# Mirror-boundary length in a coalesced MoSe₂ monolayer on vicinal sapphire

## Problem

A MoSe₂ monolayer grows on a stepped sapphire surface from many nuclei until the domains close into a continuous layer. Each domain takes one of two orientations, $0$ or $\pi/3$, and the surface steps favour the first.

1. Find the mean total length $\Lambda$ of domain boundary per unit area.
2. Find the mean length $\Lambda_m$ per unit area of the boundaries that separate domains of different orientation.
3. Express $\Lambda_m$ through the free-energy difference that the steps create between the two orientations.
4. Evaluate the result for one set of growth conditions.

## Premises and conventions

- **P1, nucleation.** All nuclei appear at the same time. Their positions form a homogeneous planar Poisson process of density $N$: the number of nuclei in a region of area $S$ has a Poisson distribution with mean $NS$, and the numbers in disjoint regions are independent. The steps act on the orientations and leave this distribution of positions unchanged.
- **P2, growth.** Every domain grows as a disc whose radius $R(t)$ is the same for all domains, increases continuously from zero and grows without bound. Growth stops locally where two domains touch, and the boundary stays where it formed.
- **P3, orientation.** Each nucleus has orientation $0$ with probability $p$ and $\pi/3$ with probability $1-p$, independently of the other nuclei and of all positions. A domain keeps the orientation of its nucleus.
- **P4, crystal symmetry.** The monolayer has a threefold axis normal to the film and a mirror plane containing that axis. It has no twofold axis normal to the film.

Each boundary line is counted once, although it borders two domains. $\Lambda$ and $\Lambda_m$ are ensemble means for a film without edges and have the dimension of an inverse length. A contact line between two domains of equal orientation counts in $\Lambda$ but not in $\Lambda_m$.

## Solution

### Step 1. Why the two orientations are mirror images

Let $C$ be the crystal pattern in orientation $0$, and let $\mathcal R_\alpha$ be a rotation by $\alpha$ about the film normal. Since $\pi/3=\pi-2\pi/3$,

$$\mathcal R_{\pi/3}\,C=\mathcal R_{\pi}\,\mathcal R_{-2\pi/3}\,C=\mathcal R_{\pi}\,C ,$$

where the last equality uses the threefold axis. A rotation by $\pi$ is the product of reflections in two perpendicular planes that contain the axis, $\mathcal R_\pi=\mathcal M_\perp\mathcal M_\parallel$. Choose $\mathcal M_\parallel$ as the mirror plane of the crystal, so that $\mathcal M_\parallel C=C$. Then

$$\mathcal R_{\pi/3}\,C=\mathcal M_\perp C .$$

The second orientation is therefore the mirror image of the first. It differs from the first because the crystal has no twofold axis normal to the film. A boundary between unlike orientations is thus a mirror boundary in the sense of orientation; its local direction need not lie along a mirror line.

### Step 2. The domains are the nearest-nucleus cells

Take a point $\mathbf y$ whose nearest nucleus is $\mathbf x_i$. Let $\mathbf z$ be any point on the straight segment from $\mathbf x_i$ to $\mathbf y$. For every other nucleus $\mathbf x_j$ the triangle inequality gives

$$|\mathbf z-\mathbf x_j|\ \ge\ |\mathbf y-\mathbf x_j|-|\mathbf y-\mathbf z|\ \ge\ |\mathbf y-\mathbf x_i|-|\mathbf y-\mathbf z|=|\mathbf z-\mathbf x_i| .$$

No other domain can reach any point of the segment before domain $i$ does. Domain $i$ therefore advances along the segment without obstruction and reaches $\mathbf y$ when $R(t)=|\mathbf y-\mathbf x_i|$. Each point belongs to its nearest nucleus.

A boundary point is consequently a point $\mathbf y$ that satisfies two conditions:

- it has equal distance $r$ from two nuclei, so it lies on their perpendicular bisector;
- no third nucleus lies within the distance $r$ of $\mathbf y$.

Points with three equally near nuclei are isolated junctions and contribute no length.

### Step 3. The mean length as an integral over pairs

For a Poisson process, the expected number of ordered pairs of distinct nuclei in the area elements $d^2x_1$ and $d^2x_2$ is $N^2\,d^2x_1\,d^2x_2$. Given such a pair, the remaining nuclei still form a Poisson process of density $N$. The probability that none of them lies in a disc of radius $r$ is the Poisson probability of a zero count, $e^{-\pi N r^2}$.

Let $b(\mathbf x_1,\mathbf x_2)$ be the perpendicular bisector of the pair, and let $1_A(\mathbf y)$ equal 1 inside a window of area $A$ and 0 outside. The mean boundary length in the window is

$$\Lambda A=\frac12\,N^2\int d^2x_1\int d^2x_2\int_{b(\mathbf x_1,\mathbf x_2)}1_A(\mathbf y)\,e^{-\pi N|\mathbf y-\mathbf x_1|^2}\,d\ell(\mathbf y).$$

The factor $1/2$ is needed because the integral runs over ordered pairs, so each bisector occurs twice.

Change variables to the midpoint $\mathbf m=(\mathbf x_1+\mathbf x_2)/2$ and the separation $\mathbf s=\mathbf x_2-\mathbf x_1$. For each Cartesian component the determinant is

$$\begin{vmatrix}1/2&1/2\\-1&1\end{vmatrix}=1,\qquad\text{so}\qquad d^2x_1\,d^2x_2=d^2m\,d^2s .$$

A point on the bisector is $\mathbf y=\mathbf m+t\,\mathbf e_\perp$, with $\mathbf e_\perp$ a unit vector normal to $\mathbf s$ and $-\infty<t<\infty$. By Pythagoras,

$$r^2=|\mathbf y-\mathbf x_1|^2=\frac{s^2}{4}+t^2 .$$

The exponential does not depend on $\mathbf m$. At fixed $\mathbf s$ and $t$, the integral of $1_A(\mathbf m+t\,\mathbf e_\perp)$ over $\mathbf m$ is the window area $A$, which cancels. With $d^2s=2\pi s\,ds$ after integration over the direction of $\mathbf s$,

$$\Lambda=\frac{N^2}{2}\int_0^\infty 2\pi s\,e^{-\pi N s^2/4}\,ds\int_{-\infty}^{\infty}e^{-\pi N t^2}\,dt .$$

### Step 4. Evaluation of the total length

In the first integral put $w=\pi N s^2/4$, so that $dw=(\pi N/2)\,s\,ds$ and $2\pi s\,ds=(4/N)\,dw$:

$$\int_0^\infty 2\pi s\,e^{-\pi N s^2/4}\,ds=\frac4N\int_0^\infty e^{-w}\,dw=\frac4N .$$

The second is a Gaussian integral:

$$\int_{-\infty}^{\infty}e^{-\pi N t^2}\,dt=\sqrt{\frac{\pi}{\pi N}}=\frac1{\sqrt N}.$$

Hence

$$\boxed{\Lambda=\frac{N^2}{2}\cdot\frac4N\cdot\frac1{\sqrt N}=2\sqrt N}$$

The counting convention fixes the mean perimeter of a domain. Each line borders two domains and there are $N$ domains per unit area, so the mean perimeter is $2\Lambda/N=4/\sqrt N$.

### Step 5. The same length, ordered by the time of formation

A boundary point at distance $r$ from its two nuclei forms when $R(t)=r$. To sort the length by $r$, set $s=2r\cos\varphi$ and $t=r\sin\varphi$, with $-\pi/2<\varphi<\pi/2$ (here $t$ is the coordinate along the bisector). Then $ds\,dt=2r\,dr\,d\varphi$, and the integrand of Step 3 becomes

$$\pi N^2 s\,e^{-\pi N r^2}\,ds\,dt=4\pi N^2r^2\cos\varphi\;e^{-\pi N r^2}\,dr\,d\varphi .$$

Since $\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=2$, the length present when the free disc radius is $R$ is

$$\Lambda(R)=8\pi N^2\int_0^R r^2e^{-\pi N r^2}\,dr .$$

Integration by parts gives

$$\Lambda(R)=2\sqrt N\,\operatorname{erf}\!\left(\sqrt{\pi N}\,R\right)-4NR\,e^{-\pi N R^2}.$$

This expression vanishes at $R=0$. For $R\to\infty$ the error function tends to 1 and the second term to 0, so $\Lambda(R)\to2\sqrt N$, in agreement with Step 4.

### Step 6. Selection of the mirror boundaries

Insert into the pair integral of Step 3 a factor that equals 1 if the two nuclei have different orientations and 0 otherwise. By P3 the orientations are independent of all positions, so the mean of this factor is the same for every pair and every boundary point. Two exclusive cases contribute:

$$P_{\text{unlike}}=p(1-p)+(1-p)p=2p(1-p).$$

This constant comes out of the integral, and

$$\boxed{\Lambda_m=2p(1-p)\,\Lambda=4p(1-p)\sqrt N}$$

The same constant multiplies $\Lambda(R)$, so the ratio of mean mirror length to mean total length is $2p(1-p)$ at every stage of coalescence at which boundaries exist.

Writing $4p(1-p)=1-(2p-1)^2$ shows three properties:

- $\Lambda_m$ is largest at $p=1/2$, where it equals $\sqrt N$, half of the total boundary length.
- $\Lambda_m$ vanishes at $p=0$ and at $p=1$.
- Exchanging $p$ and $1-p$ leaves $\Lambda_m$ unchanged.

### Step 7. The bias created by the steps

A rotation about the film normal that exchanges the two orientations turns the downhill direction of a staircase of steps, so it is not a symmetry of the stepped surface. By Step 1 a reflection can exchange them as well; the crystal alignment is assumed to be such that the stepped surface has no mirror or glide plane that does so. Symmetry then does not force the two orientations to have equal free energy.

**P5, orientation equilibrium.** Each nucleus exchanges reversibly between the two orientations at temperature $T$ until its orientation is locked. Let $\Delta g=g_{\pi/3}-g_0$ be the difference of their free energies per nucleus at that moment.

The Boltzmann ratio of the two populations is

$$\frac{p}{1-p}=e^{u},\qquad u=\frac{\Delta g}{k_BT},\qquad\text{so}\qquad p=\frac1{1+e^{-u}} .$$

Therefore

$$4p(1-p)=\frac{4e^{-u}}{(1+e^{-u})^2}=\frac4{\left(e^{u/2}+e^{-u/2}\right)^2}=\frac1{\cosh^2(u/2)},$$

and the mirror-boundary length becomes

$$\boxed{\Lambda_m=\frac{\sqrt N}{\cosh^2\!\left(\Delta g/2k_BT\right)}}$$

At $\Delta g=0$ this returns the maximum $\sqrt N$ of Step 6. At fixed $N$ and $T$, a larger $|\Delta g|$ gives a shorter mirror boundary.

### Step 8. Numerical illustration

Consider a MoSe₂ monolayer with nucleation density $N=$ 4 × 10⁷ cm$^{-2}$, whose orientations are locked at $T=$ 1100 K. The free-energy difference per nucleus is an assumed model parameter, $\Delta g=$ 0.2 eV.

**Orientation.** The reduced bias is $u=$ 2.11. The probabilities are $p=$ 0.892 for orientation $0$ and $1-p=$ 0.108 for orientation $\pi/3$.

**Total boundary.** $\Lambda=2\sqrt N=$ 1.26 µm per µm².

**Mirror boundary.** The fraction of the boundary length that separates unlike orientations is $2p(1-p)=$ 0.193. Hence

$\Lambda_m=4p(1-p)\sqrt N=$ 0.244 µm per µm².

**Area along the mirror boundaries.** Draw along each mirror boundary a strip whose width is the in-plane lattice constant of bulk 2H MoSe₂, $a=$ 3.289 Å (compiled value at 300 K, arXiv:1605.07067). The strip areas add up to the mean fraction $\Lambda_m a=$ 8.02 × 10⁻⁵ of the film area. Overlaps at junctions are counted more than once in this sum, so it is an upper bound on the mean fraction of the area that the strips cover.

With the assumed $\Delta g$, the model thus gives a mean mirror-boundary length of **0.244 µm per µm²** of coalesced film.

How strongly does the free-energy difference between the orientations shorten the mirror boundaries? The plot shows $\Lambda_m$ against $\Delta g$ at fixed $N=$ 4 × 10⁷ cm$^{-2}$ and $T=$ 1100 K, with the total length $\Lambda$ as a horizontal line and the assumed $\Delta g=$ 0.2 eV as a vertical line. The mirror length is greatest at $\Delta g=0$, where it is half of the total, and falls symmetrically towards zero on both sides.

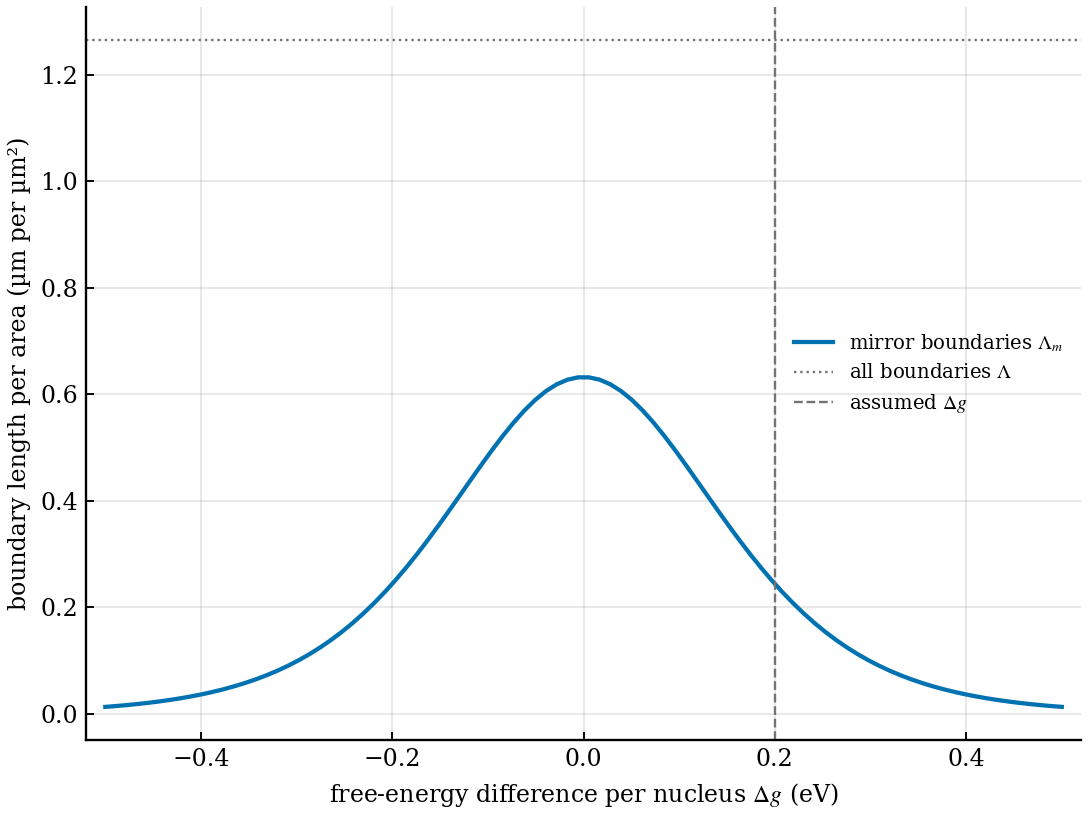

